## Batches, wafers and effects

**Student:** Take a model line in which polyimide-coated wafers are cured in an oven, one batch at a time, and a laser then drills vias in one wafer at a time. I try two cure temperatures and two pulse energies on $N$ wafers and record one number $y$ per wafer, its mean via diameter. Each effect is the mean of $N/2$ readings minus the mean of the other $N/2$. With a variance $\sigma^2$ per reading, I get $4\sigma^2/N$ for every effect. Why should the cure temperature have a different error bar?

**Lecturer:** Your step from $\sigma^2$ to $4\sigma^2/N$ takes the readings to be uncorrelated. Suppose instead that each oven run adds its own random offset to all the wafers in it. Let there be $B$ batches in total, with $n$ wafers each, so that $N=Bn$ counts all the wafers of the experiment. Code the cure temperature of batch $i$ as $a_i=\pm1$, and the pulse energy of wafer $j$ in that batch as $p_{ij}=\pm1$, with $+1$ for the high level. A design with one factor set per batch and another set per wafer is a *split-plot*. We call it balanced when half of the batches have each temperature and, inside every batch, half of the wafers have each energy. Both $B$ and $n$ are then even. The model is

$$
y_{ij}=\mu+\frac{A}{2}\,a_i+\frac{P}{2}\,p_{ij}+\frac{C}{2}\,a_ip_{ij}+b_i+w_{ij}. \tag{1}
$$

Here $\mu$ is the overall mean, $A$ the temperature effect, $P$ the pulse-energy effect and $C$ their interaction. The batch errors $b_i$ have variance $\sigma_B^2>0$ and the wafer errors $w_{ij}$ have variance $\sigma_W^2>0$. All errors have zero mean and are mutually uncorrelated.

**Student:** Why the halves? They change every variance by a factor of four.

**Lecturer:** They make each effect the full change from level $-1$ to level $+1$. At temperature level $a$, raising the energy changes the expected diameter by $P+Ca$. Thus $P$ is the average of the two energy effects, and $C$ is half their difference. The regression coefficients $A/2$, $P/2$ and $C/2$ have estimates with a quarter of the variances we shall find.

**Student:** I still object to $b_i$. If the hotter batch gives wider vias, I would call that the temperature effect.

**Lecturer:** $A$ is the part that repeats whenever the oven is run at those settings, whereas $b_i$ is drawn afresh for every run. Our variances refer to repetitions of the whole experiment, with new oven runs and new wafers. For numbers, assume $\sigma_B$ = 0.6 µm and $\sigma_W$ = 0.3 µm. These are parameters of the model, and the results that rest on them are the model's.

## The four-wafer model

**Student:** Then show me two different variances with the fewest wafers possible.

**Lecturer:** Two temperatures require two batches, and two energies inside each batch require two wafers per batch. The smallest balanced design therefore has $B=2$, $n=2$ and $N=4$. Number its wafers from 1 to 4.

| Wafer | Batch | $a$ | $p$ | $ap$ | Error |
|---|---|---|---|---|---|
| 1 | 1 | $-1$ | $-1$ | $+1$ | $b_1+w_1$ |
| 2 | 1 | $-1$ | $+1$ | $-1$ | $b_1+w_2$ |
| 3 | 2 | $+1$ | $-1$ | $-1$ | $b_2+w_3$ |
| 4 | 2 | $+1$ | $+1$ | $+1$ | $b_2+w_4$ |

For each sign column, take the mean of the readings marked $+1$ minus the mean of those marked $-1$, and insert the model (1):

$$
\begin{aligned}
\hat A&=\tfrac12(-y_1-y_2+y_3+y_4)=A+(b_2-b_1)+\tfrac12(-w_1-w_2+w_3+w_4),\\
\hat P&=\tfrac12(-y_1+y_2-y_3+y_4)=P+\tfrac12(-w_1+w_2-w_3+w_4),\\
\hat C&=\tfrac12(y_1-y_2-y_3+y_4)=C+\tfrac12(w_1-w_2-w_3+w_4).
\end{aligned}
$$

All three estimates are unbiased. In each one the four wafer errors contribute $4\times\tfrac14\sigma_W^2=\sigma_W^2$ to the variance. The difference $b_2-b_1$ adds $2\sigma_B^2$ to the first, so

$$
\operatorname{Var}\hat A=2\sigma_B^2+\sigma_W^2,\qquad
\operatorname{Var}\hat P=\operatorname{Var}\hat C=\sigma_W^2. \tag{2}
$$

**Student:** I accept that for the energy. But the interaction involves the temperature, so it compares one oven run with another. How can it escape the oven error?

**Lecturer:** Regroup it as

$$
\hat C=\tfrac12\big[(y_4-y_3)-(y_2-y_1)\big].
$$

The first parenthesis is a difference inside batch 2, from which $b_2$ cancels. The second is a difference inside batch 1, from which $b_1$ cancels. You do compare two oven runs, but both offsets have dropped out before the comparison is made.

**Student:** Yet every wafer has the same variance, $\sigma^2=\sigma_B^2+\sigma_W^2$. Where do two different error levels come from, if no wafer is noisier than another?

**Lecturer:** They come from the covariances. Two wafers of one batch share $b_i$, so their covariance is $\sigma_B^2$, while wafers of different batches are uncorrelated. The covariance matrix of the four readings is

$$
V=\begin{pmatrix}
\sigma^2&\sigma_B^2&0&0\\
\sigma_B^2&\sigma^2&0&0\\
0&0&\sigma^2&\sigma_B^2\\
0&0&\sigma_B^2&\sigma^2
\end{pmatrix}.
$$

Each block has the eigenvector $(1,1)$ with eigenvalue $\lambda_B=\sigma_W^2+2\sigma_B^2$, and the eigenvector $(-1,1)$ with eigenvalue $\lambda_W=\sigma_W^2$. Now use the constant column and the three sign columns as the rows of an orthogonal matrix:

$$
H=\frac12\begin{pmatrix}
1&1&1&1\\
-1&-1&1&1\\
-1&1&-1&1\\
1&-1&-1&1
\end{pmatrix},\qquad
HVH^{\mathsf T}=\operatorname{diag}(\lambda_B,\lambda_B,\lambda_W,\lambda_W).
$$

The entries of $Hy$ are twice the grand mean, $\hat A$, $\hat P$ and $\hat C$. They are therefore uncorrelated, and their variances are the eigenvalues. The two eigenspaces are the *error strata*. The batch stratum consists of the vectors that are constant within each batch, and it holds the mean and the temperature column. The wafer stratum consists of the vectors that sum to zero within each batch, and it holds the energy and interaction columns.

**Student:** My formula gives $4\sigma^2/4=\sigma^2$ here. How far off is it?

**Lecturer:** It gives $\sigma^2=(\lambda_B+\lambda_W)/2$, the average of the two correct values. It is thus too small for the temperature and too large for the other two effects. With the assumed parameters, two wafers of one batch have the correlation $\sigma_B^2/\sigma^2$ = 0.80. The standard deviation of $\hat A$ is 0.900 µm, and that of $\hat P$ and of $\hat C$ is 0.300 µm. Your formula assigns 0.671 µm to all three.

## Any balanced split-plot

**Student:** Four wafers cannot tell me how those variances scale. The factor 2 in (2) could be $n$, or $B$, or $4/B$.

**Lecturer:** Then keep $B$ and $n$ general. Let $x_{ij}=\pm1$ be any one of the columns $a$, $p$ and $ap$, with the estimate

$$
\hat E=\frac{2}{N}\sum_{i,j}x_{ij}\,y_{ij}.
$$

Balance makes each of the three columns sum to zero, and the product of any two of them is the third. They are therefore orthogonal to one another and to the constant column, and $\hat E$ has the corresponding effect $E$ as its mean. Define the sum of the signs inside batch $i$ as $S_i=\sum_j x_{ij}$. Then

$$
\hat E-E=\frac{2}{N}\Big(\sum_i S_i\,b_i+\sum_{i,j}x_{ij}\,w_{ij}\Big).
$$

The errors are uncorrelated and $x_{ij}^2=1$, so

$$
\operatorname{Var}\hat E=\frac{4\sigma_B^2}{N^2}\sum_{i=1}^{B}S_i^2+\frac{4\sigma_W^2}{N}. \tag{3}
$$

For the temperature, $S_i=na_i$ and $\sum_iS_i^2=Bn^2=N^2/B$. For the energy, $S_i=\sum_jp_{ij}=0$. For the interaction, $S_i=a_i\sum_jp_{ij}=0$ as well. Hence

$$
\boxed{\;\operatorname{Var}\hat A=4\left(\frac{\sigma_B^2}{B}+\frac{\sigma_W^2}{N}\right),\qquad
\operatorname{Var}\hat P=\operatorname{Var}\hat C=\frac{4\sigma_W^2}{N}\;} \tag{4}
$$

Putting $B=2$ and $N=4$ returns (2), and the factor you asked about is $4/B$.

**Student:** Do the two eigenvalues survive too?

**Lecturer:** Yes. The covariance matrix now has $B$ blocks, each equal to $\sigma_W^2$ times the $n\times n$ identity plus $\sigma_B^2$ times the matrix of ones. A vector that is constant within each batch has the eigenvalue $\lambda_B=\sigma_W^2+n\sigma_B^2$, and such vectors span $B$ dimensions. A vector that sums to zero within each batch has the eigenvalue $\lambda_W=\sigma_W^2$, and such vectors span the other $N-B$ dimensions. Both parts of (4) then read $4\lambda/N$. That is your original formula, with $\sigma^2$ replaced by the eigenvalue of the stratum in which the column lies.

**Student:** Surely it is enough that half of all the wafers get each energy. Why insist on balance inside every batch?

**Lecturer:** Try four batches, one for each combination of temperature and energy, with all wafers of a batch drilled alike. Half of all wafers have each energy, yet $S_i=\pm n$ for all three columns. By (3), every effect then has the variance that (4) gives for the temperature. The batch error drops out of an estimate when every $S_i$ vanishes, and (3) shows that it stays in otherwise.

**Student:** You have used plain averages on correlated data. A weighted estimate might recover some of the lost precision.

**Lecturer:** Generalized least squares requires $x^{\mathsf T}V^{-1}r=0$ for each column $x$ of the model, where $r$ is the vector of residuals. Each of our columns is an eigenvector of $V$, so $x^{\mathsf T}V^{-1}=x^{\mathsf T}/\lambda$. The conditions reduce to $x^{\mathsf T}r=0$, whose solution is the plain averages. By the Gauss–Markov theorem for a known positive definite covariance matrix, no linear unbiased estimate has a smaller variance than (4).

**Student:** Then I shall load more wafers into the same two oven runs.

**Lecturer:** That reduces the term $4\sigma_W^2/N$ and leaves $4\sigma_B^2/B$ unchanged. With the assumed parameters, (4) gives these standard deviations.

| $B$ | $n$ | $N$ | $\hat A$ (µm) | $\hat P$ and $\hat C$ (µm) |
|---|---|---|---|---|
| 2 | 2 | 4 | 0.900 | 0.300 |
| 4 | 2 | 8 | 0.636 | 0.212 |
| 2 | 12 | 24 | 0.857 | 0.122 |
| 6 | 4 | 24 | 0.505 | 0.122 |
| 12 | 2 | 24 | 0.367 | 0.122 |

The last three rows use the same number of wafers. They have equal precision for the energy and the interaction, while the precision for the temperature improves with the number of batches. With two batches, the standard deviation of $\hat A$ stays above $\sqrt2\,\sigma_B$ = 0.849 µm however large $n$ becomes. In this model, eight wafers in four batches therefore determine $A$ better than any number of wafers in two batches.

Equation (4) separates adding wafers from adding oven runs, as the plot of the standard deviations against $N$ shows for $\sigma_B$ = 0.6 µm and $\sigma_W$ = 0.3 µm; balanced designs lie at multiples of four. With two batches the curve for $\hat A$ levels off at $\sqrt2\,\sigma_B$, whereas with two wafers per batch, $B=N/2$, it keeps falling as $1/\sqrt N$. The lowest curve, for $\hat P$ and $\hat C$, is the same in both designs.

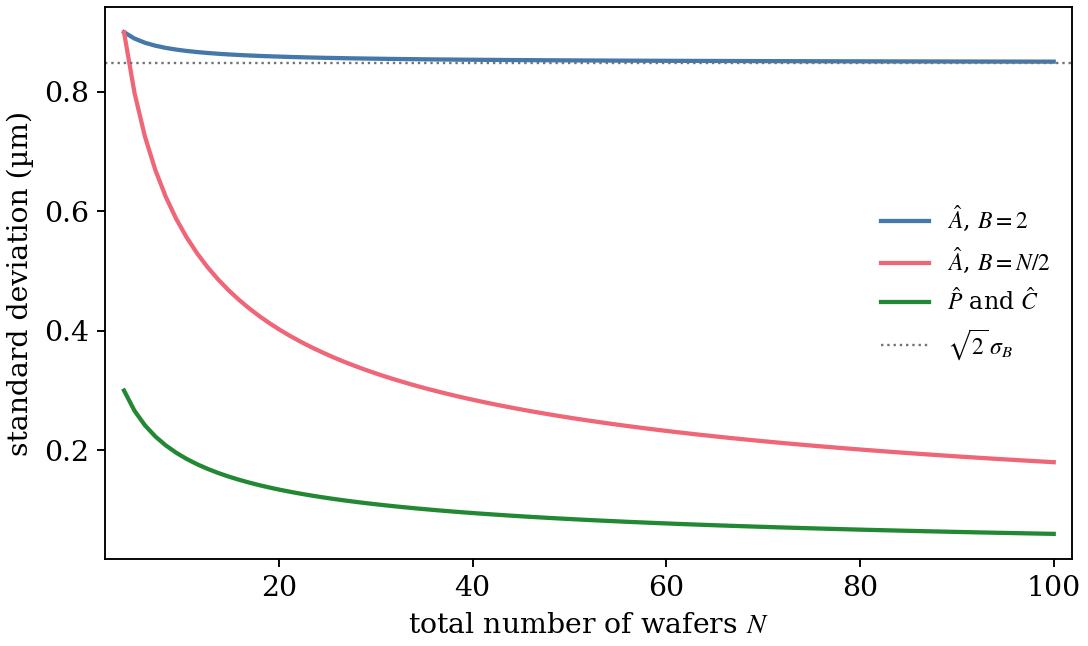

## Estimating the two errors

**Student:** All of that assumes the variances are known. Your four readings are used up by $\mu$, $A$, $P$ and $C$, so they leave nothing from which to estimate an error.

**Lecturer:** Correct. Each stratum holds two fitted columns, which leaves $B-2$ residual degrees of freedom in the batch stratum and $N-B-2$ in the wafer stratum. Both counts are zero for four wafers. Since $B$ is even, the smallest balanced design with residuals in both strata has $B=4$ and $n=2$, and it has two degrees of freedom in each.

Write $y_{i-}$ and $y_{i+}$ for the readings of batch $i$ at low and high energy, and replace them by their mean and their difference:

$$
\begin{aligned}
m_i&=\tfrac12(y_{i+}+y_{i-})=\mu+\tfrac12Aa_i+b_i+\tfrac12(w_{i+}+w_{i-}),\\
d_i&=y_{i+}-y_{i-}=P+Ca_i+w_{i+}-w_{i-}.
\end{aligned}
$$

These are uncorrelated, with variances $\lambda_B/2$ and $2\lambda_W$. Let batches 1 and 2 have the low temperature. The estimates are

$$
\hat A=\frac{m_3+m_4-m_1-m_2}{2},\qquad
\hat P=\frac{d_1+d_2+d_3+d_4}{4},\qquad
\hat C=\frac{d_3+d_4-d_1-d_2}{4}.
$$

Differences between batches at the same temperature contain no effects, so we form the residual mean squares

$$
M_B=\frac{(m_1-m_2)^2+(m_3-m_4)^2}{2},\qquad
M_W=\frac{(d_1-d_2)^2+(d_3-d_4)^2}{8}.
$$

Each squared difference of means has expectation $\lambda_B$, and each squared difference of the $d_i$ has expectation $4\lambda_W$. Thus $M_B$ and $M_W$ are unbiased for $\lambda_B$ and $\lambda_W$. From $4\lambda/N$ with $N=8$, the standard error of $\hat A$ is $\sqrt{M_B/2}$, and that of $\hat P$ and $\hat C$ is $\sqrt{M_W/2}$.

Take these made-up readings, in µm.

| Batch | $a_i$ | $y_{i-}$ | $y_{i+}$ | $m_i$ | $d_i$ |
|---|---|---|---|---|---|
| 1 | $-1$ | 29.0 | 30.2 | 29.6 | 1.2 |
| 2 | $-1$ | 28.3 | 28.9 | 28.6 | 0.6 |
| 3 | $+1$ | 29.3 | 32.1 | 30.7 | 2.8 |
| 4 | $+1$ | 29.9 | 33.1 | 31.5 | 3.2 |

They give $M_B$ = 0.820 µm² and $M_W$ = 0.0650 µm². The latter estimates $\sigma_W^2$, and $(M_B-M_W)/2$ = 0.3775 µm² estimates $\sigma_B^2$.

**Student:** Two degrees of freedom per stratum seems wasteful. I have four treatment combinations with two wafers each, so I can pool the scatter within those pairs and have four degrees of freedom.

**Lecturer:** Your pooled sum of squares is $2M_B+2M_W$, so your mean square is $M_{\rm pool}=(M_B+M_W)/2$. Its expectation is $\sigma^2$, the same average of the two eigenvalues as before. You would give every effect the standard error $\sqrt{M_{\rm pool}/2}$ = 0.470 µm. The two analyses compare as follows, where each ratio is an estimate divided by its standard error.

| Effect | Estimate (µm) | Stratum standard error (µm) | Stratum ratio | Pooled ratio |
|---|---|---|---|---|
| $A$ | 2 | 0.640 | 3.12 | 4.25 |
| $P$ | 1.95 | 0.180 | 10.8 | 4.15 |
| $C$ | 1.05 | 0.180 | 5.82 | 2.23 |

To test the effects, add the premise that all errors are independent and normal. The three estimates and the four residual differences are then independent, because they are jointly normal and uncorrelated. If a true effect is zero, its stratum ratio follows the $t$ distribution with two degrees of freedom. At a two-sided level of 0.05, the critical value is $t_2$ = 4.30. The energy and the interaction exceed it, and the temperature does not.

Your pooled test would use the critical value for four degrees of freedom, $t_4$ = 2.78. It would declare the temperature significant and the interaction not, which reverses two of the three verdicts.

**Student:** Made-up readings can be chosen to reverse a verdict. Show me that my test has the wrong level.

**Lecturer:** With two degrees of freedom each, $M_B$ and $M_W$ are independent exponential variables with means $\lambda_B$ and $\lambda_W$. Convolving their densities gives

$$
\Pr(M_B+M_W>u)=\frac{\lambda_Be^{-u/\lambda_B}-\lambda_We^{-u/\lambda_W}}{\lambda_B-\lambda_W},\qquad u\ge0.
$$

The estimate of a zero effect is $Z\sqrt{\lambda/2}$, where $Z$ is standard normal and $\lambda$ is the eigenvalue of its stratum. Your test rejects when $M_B+M_W<2\lambda Z^2/t_4^2$. Average over $Z$, using the Gaussian integral $\langle e^{-kZ^2}\rangle=(1+2k)^{-1/2}$ for $k\ge0$. The probability of a false alarm is

$$
f(\lambda)=1-\frac{1}{\lambda_B-\lambda_W}\left[\frac{\lambda_B}{\sqrt{1+4\lambda/(t_4^2\lambda_B)}}-\frac{\lambda_W}{\sqrt{1+4\lambda/(t_4^2\lambda_W)}}\right].
$$

With the assumed variances, $f(\lambda_B)$ = 0.140 for the temperature, more than twice the intended 0.05. For the energy and the interaction, $f(\lambda_W)$ = 0.00752, less than a fifth of the intended level.

## When the batch changes the laser effect

**Student:** One premise still does a lot of work. You let an oven run shift both of its wafers by the same amount. What if the run also changes how strongly the film responds to pulse energy?

**Lecturer:** Then add a term $\tfrac12g_ip_{ij}$ to (1). Let the $g_i$ have zero mean and variance $\sigma_G^2$, and let them be uncorrelated with one another and with the other errors. The energy effect in batch $i$ becomes $P+Ca_i+g_i$. The random term $g_i$ differs from the interaction $C$, which is a fixed dependence on the temperature setting.

The new term cancels from $\hat A$, because $\sum_jp_{ij}=0$. It adds $\sum_ig_i/B$ to $\hat P$ and $\sum_ia_ig_i/B$ to $\hat C$, so

$$
\operatorname{Var}\hat P=\operatorname{Var}\hat C=\frac{\sigma_G^2}{B}+\frac{4\sigma_W^2}{N}.
$$

For six batches of four wafers and an assumed $\sigma_G$ = 0.4 µm, their standard deviation rises from 0.122 µm to 0.204 µm.

**Student:** So $4\sigma_W^2/N$ needs both the balance inside each batch and a batch error that is a common offset.

**Lecturer:** Yes. Under those two premises, $b_i$ cancels from the energy effect and from the interaction, and their errors average over $N$ wafers. It remains in the temperature effect, where it averages over $B$ oven runs and adds $4\sigma_B^2/B$ to the variance.